\section*{Storage time of a switched junction diode from charge control}

A diode in forward conduction holds excess carriers. After the current reverses, extraction through the terminals and recombination together remove them. The seven problems below derive the time this takes, turn the result into an extraction method for the lifetime, and apply both to the freewheeling diode of a motor inverter.

\textbf{Conventions.} The diode current $i$ is positive from anode to cathode. The symbols $I_F$ and $I_R$ are positive magnitudes: $i=+I_F$ in forward conduction and $i=-I_R$ after switching. The elementary charge is $q>0$, and $\ln$ is the natural logarithm. The stored charge $Q$ is the excess hole charge in the drift region. The storage time $t_s$ runs from the reversal of the current to the instant at which $Q=0$.

\subsection*{Problem 1: From carrier continuity to one charge equation}

A diode has a lightly doped drift region of area $A$ between a p$^+$ emitter at $x=0$ and an n$^+$ emitter at $x=W$. Excess holes of density $p(x,t)$ recombine at the rate $p/\tau$ per volume, with the same lifetime $\tau$ everywhere. At $x=0$ holes carry the whole current, and at $x=W$ they carry none of it; both conditions hold for either sign of $i$. Find the equation that governs $Q(t)$.

\textbf{Solution.} With the hole current density $J_p$ counted positive along $+x$, continuity reads
\begin{equation}
\frac{\partial p}{\partial t}=-\frac{1}{q}\frac{\partial J_p}{\partial x}-\frac{p}{\tau}.
\label{eq:cont}
\end{equation}
Define the stored charge as
\begin{equation}
Q(t)=qA\int_0^W p(x,t)\,dx .
\end{equation}
Multiplying \eqref{eq:cont} by $qA$ and integrating over the fixed interval from $0$ to $W$ gives
\begin{equation}
\frac{dQ}{dt}=A\,J_p(0,t)-A\,J_p(W,t)-\frac{Q}{\tau}.
\end{equation}
The boundary conditions are $A J_p(0,t)=i(t)$ and $J_p(W,t)=0$, so
\begin{equation}
\frac{dQ}{dt}=i-\frac{Q}{\tau}.
\label{eq:cc}
\end{equation}
The shape of the hole profile has dropped out; its integral remains.

A special case confirms the signs. Let the holes move by diffusion with a constant coefficient $D$, and take
\begin{equation}
p=p_0\,e^{st}\cosh\frac{W-x}{L},\qquad s=\frac{D}{L^2}-\frac{1}{\tau}.
\end{equation}
This profile satisfies \eqref{eq:cont} with $J_p=-qD\,\partial p/\partial x$, and its flux vanishes at $x=W$. Integration gives $Q=qAp_0L\,e^{st}\sinh(W/L)$, while the current at $x=0$ is $i=(D/L^2)\,Q$. Hence $dQ/dt=sQ=i-Q/\tau$, in agreement with \eqref{eq:cc}.

\subsection*{Problem 2: The lifetime set by platinum centres}

Model each electrically active platinum atom as a recombination centre with a single level, present at density $N$. An empty centre captures electrons with coefficient $c_n$, and an occupied centre captures holes with coefficient $c_p$. Emission from the centres is left out. The drift region is flooded, so that electron and hole densities are both equal to $p$. Find $\tau$ when the occupancy of the centres is steady.

\textbf{Solution.} Let $f$ be the fraction of centres occupied by an electron. Electron capture raises $f$ and hole capture lowers it:
\begin{equation}
\frac{df}{dt}=c_n p\,(1-f)-c_p p f .
\end{equation}
Setting this to zero gives
\begin{equation}
f=\frac{c_n}{c_n+c_p}.
\end{equation}
The density $p$ has cancelled, so this occupancy remains steady while $p$ changes. The recombination rate per volume is the hole capture rate,
\begin{equation}
N c_p p f=\frac{N c_n c_p}{c_n+c_p}\,p .
\end{equation}
Equating it to $p/\tau$ yields
\begin{equation}
\tau=\frac{1}{N}\left(\frac{1}{c_n}+\frac{1}{c_p}\right).
\label{eq:tau}
\end{equation}
Two consequences are used below. The lifetime is independent of the injected density, so a value extracted at one current applies at another within this model. It is also inversely proportional to the density of centres. The model keeps this constant $\tau$ down to $Q=0$.

\subsection*{Problem 3: Charge built up in forward conduction}

The diode is empty when a constant forward current $I_F$ starts. Find the charge after a conduction time $t_{\mathrm{on}}$, and its steady value.

\textbf{Solution.} With $i=I_F$, equation \eqref{eq:cc} becomes
\begin{equation}
\frac{d}{dt}\left(Q-I_F\tau\right)=-\frac{Q-I_F\tau}{\tau}.
\end{equation}
The bracket therefore decays exponentially from its initial value $-I_F\tau$, and
\begin{equation}
Q(t_{\mathrm{on}})=I_F\tau\left(1-e^{-t_{\mathrm{on}}/\tau}\right).
\label{eq:on}
\end{equation}
For $t_{\mathrm{on}}\to\infty$ the charge tends to
\begin{equation}
Q_0=I_F\tau .
\label{eq:q0}
\end{equation}
In this steady state the forward current replaces the carriers lost to recombination.

\subsection*{Problem 4: Removal by a constant reverse current}

At $t=0$ the current of a diode in steady forward conduction steps from $+I_F$ to $-I_R$ and is held there. Find the storage time. Then generalize to an arbitrary initial charge.

\textbf{Solution.} The charge is an integral over carriers and the current is finite, so $Q$ is continuous across the step and starts at $Q_0$. With $i=-I_R$, equation \eqref{eq:cc} reads
\begin{equation}
\frac{dQ}{dt}=-I_R-\frac{Q}{\tau}.
\label{eq:rev}
\end{equation}
The right-hand side is negative for every $Q\ge 0$, so the charge falls steadily and reaches zero once. The combination $Q+I_R\tau$ decays exponentially, which gives
\begin{equation}
Q(t)=-I_R\tau+\left(Q_0+I_R\tau\right)e^{-t/\tau},\qquad 0\le t\le t_s .
\label{eq:qt}
\end{equation}
Setting $Q(t_s)=0$ leads to
\begin{equation}
e^{t_s/\tau}=1+\frac{Q_0}{I_R\tau},
\qquad
t_s=\tau\ln\left(1+\frac{Q_0}{I_R\tau}\right).
\label{eq:gen}
\end{equation}
This form holds for any initial charge $Q_0\ge0$. For the steady forward state, \eqref{eq:q0} gives
\begin{equation}
t_s=\tau\ln\left(1+\frac{I_F}{I_R}\right).
\label{eq:ts}
\end{equation}

Separating variables in \eqref{eq:rev} gives the same time by a second route:
\begin{equation}
t_s=\int_0^{I_F\tau}\frac{dQ}{I_R+Q/\tau}
=\tau\ln\frac{I_R+I_F}{I_R}.
\end{equation}

If the conduction interval was finite and began with an empty diode, inserting \eqref{eq:on} into \eqref{eq:gen} gives
\begin{equation}
t_s=\tau\ln\left[1+\frac{I_F}{I_R}\left(1-e^{-t_{\mathrm{on}}/\tau}\right)\right].
\label{eq:short}
\end{equation}
The factor in round brackets is below one, so a finite conduction interval shortens the storage time.

\subsection*{Problem 5: Where the charge goes}

For the switching event of \eqref{eq:ts}, divide the initial charge $I_F\tau$ into a part that leaves through the terminals and a part that recombines. How does the division depend on $r=I_F/I_R$?

\textbf{Solution.} The terminals remove $I_R t_s$. Recombination removes
\begin{equation}
\int_0^{t_s}\frac{Q}{\tau}\,dt
=-I_Rt_s+(I_F+I_R)\,\tau\left(1-e^{-t_s/\tau}\right).
\end{equation}
Since $e^{-t_s/\tau}=I_R/(I_F+I_R)$, the second term equals $I_F\tau$, and
\begin{equation}
\int_0^{t_s}\frac{Q}{\tau}\,dt=I_F\tau-I_Rt_s .
\end{equation}
The two parts add up to the initial charge. The fraction extracted through the terminals is
\begin{equation}
\eta=\frac{I_Rt_s}{I_F\tau}=\frac{\ln(1+r)}{r}.
\label{eq:eta}
\end{equation}
Its derivative is
\begin{equation}
\frac{d\eta}{dr}=\frac{1}{r^2}\left[\frac{r}{1+r}-\ln(1+r)\right].
\end{equation}
The logarithm is the integral of $1/(1+u)$ from $0$ to $r$, and this integrand exceeds $1/(1+r)$ for $u<r$. The bracket is therefore negative, and $\eta$ falls as $r$ grows. The values are:

\begin{center}
\begin{tabular}{cc}
$r=I_F/I_R$ & extracted fraction $\eta$ \\ \hline
$1/4$ & 0.893 \\
$1$ & 0.693 \\
$4$ & 0.402
\end{tabular}
\end{center}

For $r\to0$ the fraction tends to one and $t_s\to I_F\tau/I_R$: a strong reverse current sweeps the charge out before it can recombine. It follows that the measured charge $I_Rt_s$ divided by $I_F$ underestimates the lifetime by the factor $\eta$.

\subsection*{Problem 6: Extracting the lifetime and the platinum density}

A model platinum-doped diode is switched from a steady $I_F=$ 10 A to three reverse currents. The storage times in the table are made-up readings. Fit $\tau$ by least squares. Then find the density of active centres for assumed capture coefficients $c_n=$ 5 × 10⁻⁸ cm$^3$/s and $c_p=$ 2 × 10⁻⁸ cm$^3$/s.

\textbf{Solution.} Equation \eqref{eq:ts} is a straight line through the origin in the variable $\lambda_k=\ln(1+I_F/I_{R,k})$, and its slope is $\tau$. Minimize
\begin{equation}
S(\tau)=\sum_{k=1}^{3}\left(t_k-\tau\lambda_k\right)^2 .
\end{equation}
The condition $dS/d\tau=0$ gives
\begin{equation}
\tau=\frac{\sum_k\lambda_kt_k}{\sum_k\lambda_k^2},
\label{eq:fit}
\end{equation}
which is a minimum because $d^2S/d\tau^2=2\sum_k\lambda_k^2>0$. The data and the fitted line are:

\begin{center}
\begin{tabular}{cccc}
$I_{R,k}$ (A) & $\lambda_k$ & reading $t_k$ (ns) & fit $\tau\lambda_k$ (ns) \\ \hline
5 & 1.10 & 780 & 773 \\
10 & 0.693 & 480 & 488 \\
20 & 0.405 & 280 & 285
\end{tabular}
\end{center}

The fitted lifetime is $\tau=$ 704 ns. Solving \eqref{eq:tau} for the density gives
\begin{equation}
N=\frac{1}{\tau}\left(\frac{1}{c_n}+\frac{1}{c_p}\right),
\end{equation}
that is, 9.95 × 10¹³ cm$^{-3}$. The lifetime follows from the readings and the charge-control model alone. The density also rests on the assumed capture coefficients.

How strong must the reverse current be before recombination during removal hardly affects the storage time? The figure shows \eqref{eq:ts} and the sweep-out limit $I_F\tau/I_R$ against $I_R$, together with the made-up readings, at fixed $I_F=$ 10 A and the fitted $\tau=$ 704 ns. The two curves approach each other only when $I_R$ is well above $I_F$; towards smaller reverse currents the limit increasingly overestimates the storage time, while the readings follow the full result.

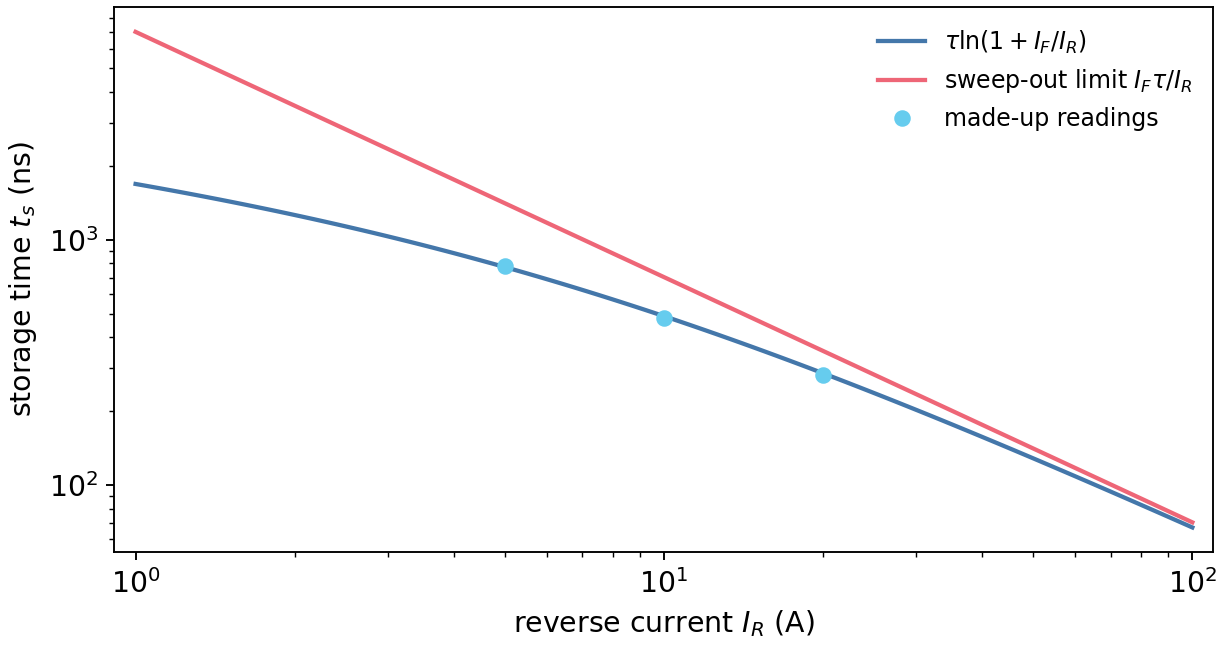

\subsection*{Problem 7: The freewheeling diode in a motor inverter}

The diode of Problem 6 is the upper freewheeling diode of an inverter leg. The motor inductance holds the load current at $I_L=$ 50 A into the midpoint of the leg, and the diode carries this current in steady state to the positive rail. At $t=0$ the lower transistor turns on and enters current saturation at $I_T=$ 150 A. The supply voltage is $V=$ 600 V. The current step is taken as instantaneous, stray inductance is left out, and the diode voltage is set to zero while $Q>0$.

(a) Find the storage time and the division of the charge. (b) Find the energy dissipated in the transistor during storage, and its lower bound as $I_T$ is raised. (c) Find the storage time if the diode, initially empty, had conducted for a mere 500 ns. (d) Find the density of platinum centres that brings the steady-state storage time to 200 ns at the same currents.

\textbf{Solution.} (a) Current conservation at the midpoint gives $i=I_L-I_T$. Thus $I_F=I_L$ and
\begin{equation}
I_R=I_T-I_L,
\end{equation}
which is 100 A. Equation \eqref{eq:ts} becomes
\begin{equation}
t_s=\tau\ln\frac{I_T}{I_T-I_L}.
\label{eq:leg}
\end{equation}
By Problem 2 the lifetime extracted at the test current applies here too, and $t_s=$ 285 ns. The diode starts with $Q_0=I_L\tau=$ 35.2 $\mu$C. Of this, 28.5 $\mu$C leaves through the terminals and 6.65 $\mu$C recombines.

Complete removal requires $I_T>I_L$. If $I_T\le I_L$, the diode current $I_L-I_T$ is not negative, and the charge tends to $(I_L-I_T)\tau\ge0$ without reaching zero at a finite time.

(b) With the diode voltage set to zero, the full supply voltage stands across the saturated transistor during storage. The dissipated energy is
\begin{equation}
E=V I_T t_s=V I_L\tau\,(1+y)\ln\left(1+\frac{1}{y}\right),
\qquad y=\frac{I_R}{I_L}.
\label{eq:energy}
\end{equation}
For this leg $E=$ 25.7 mJ. The derivative of the dimensionless factor is
\begin{equation}
\frac{d}{dy}\left[(1+y)\ln\left(1+\frac1y\right)\right]
=\ln\left(1+\frac1y\right)-\frac1y<0,
\end{equation}
because $\ln(1+u)<u$ for $u>0$. A larger saturation current therefore lowers the storage energy: the shorter time outweighs the larger current. As $y\to\infty$ the factor tends to one, and the energy approaches the bound
\begin{equation}
E_{\min}=V I_L\tau=VQ_0 ,
\end{equation}
here 21.1 mJ. At a fixed load current and supply voltage, lowering this bound requires a shorter lifetime.

(c) The short conduction interval fills the diode to the fraction $1-e^{-t_{\mathrm{on}}/\tau}=$ 0.509 of its steady charge. Equation \eqref{eq:short} gives a storage time of 159 ns, compared with 285 ns after steady conduction.

(d) Combining \eqref{eq:tau} and \eqref{eq:leg} for a target time $t_s^{*}$ gives
\begin{equation}
N^{*}=\frac{1}{t_s^{*}}\left(\frac1{c_n}+\frac1{c_p}\right)\ln\frac{I_T}{I_T-I_L}
=N\,\frac{t_s}{t_s^{*}} .
\end{equation}
The required density is 1.42 × 10¹⁴ cm$^{-3}$, which is 1.43 times the extracted one. Since $Q_0$, $t_s$ and $E$ are all proportional to $\tau$ at fixed currents and voltage, each of them falls by this same factor. The storage energy of the model leg becomes 18 mJ.